# Choosing the absorption band of a second cobalt(III) label

Two octahedral low-spin cobalt(III) complexes are to serve as $^{59}$Co NMR labels in one solution. The first has its lowest spin-allowed band at 490 nm. The second must be less deshielded by at least 1500 ppm, even if its radial factor $R$ (the 3d $\langle r^{-3}\rangle$ times covalent reduction) is 10% larger. Where should its band lie?

The shielding that follows the band comes from the field turning occupied d orbitals into empty ones. The drawing shows how far each must turn about the field axis $z$.

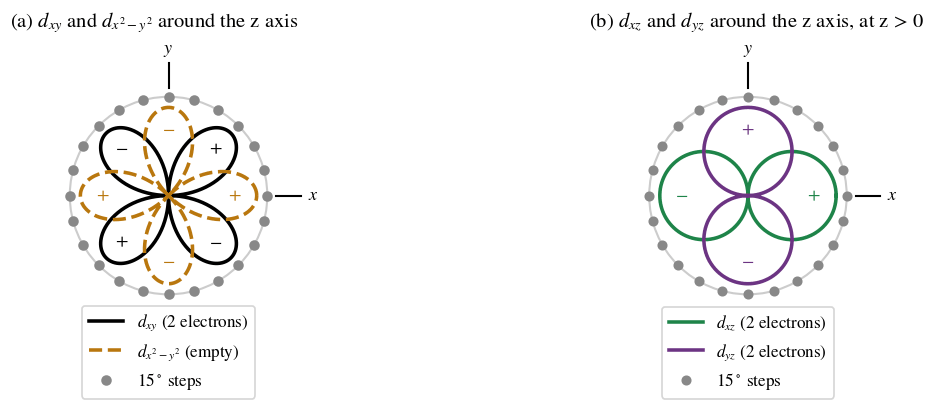

**Strength of the response.** In panel (a), turn the solid black orbital clockwise until its lobes cover the dashed ones, sign on sign, and count the grey steps. Call the angle $\theta$. An orbital that reaches its partner after $\theta$ is coupled to it by $l_z$ with magnitude $m=90^\circ/\theta$. Both $d_{xy}$ electrons can make the move, so the strength is $2m^2$.

Panel (b) adds nothing: each orbital turns into one that is already full. Even with a vacancy there, the longer turn would give a weaker coupling per electron.

**From strength to slope.** With a single excited state at the band wavelength $\lambda$, the paramagnetic shielding is

$$-\sigma_p = 2m^2\,\frac{\alpha^3R}{2\pi}\,\lambda ,$$

where $\alpha$ is the fine-structure constant. A Hartree–Fock calculation on the free Co$^{3+}$ ion, without covalent reduction, makes $\alpha^3R/2\pi$ equal to 7.72 ppm/nm. Your count then gives a slope of 61.8 ppm/nm.

**Longest permitted wavelength.** With the larger $R$ in the second complex, the requirement reads

$$61.8\,(490-1.10\,\lambda_2)\ge 1500 ,$$

with $\lambda_2$ in nm, so $\lambda_2\le 423$ nm.

**Choice: 400 nm.** This lies 23 nm inside the limit. In the unfavourable case the separation is

$$61.8\,(490-440)=3090\ \text{ppm},$$

about twice the need.

**What the margin is for.** Covalency in real complexes lowers $R$. If it halves $R$ in both, the separation falls to 1545 ppm and the choice still holds, barely. A mismatch between the two complexes costs more: at 400 nm, each further per cent of $R$ in the second one alone takes away about 250 ppm on the free-ion scale. Ligands of similar covalency are therefore as much a part of the specification as the wavelength. The estimate leaves out charge-transfer states and separate ligand currents, so a trial pair should be measured before the labels are fixed.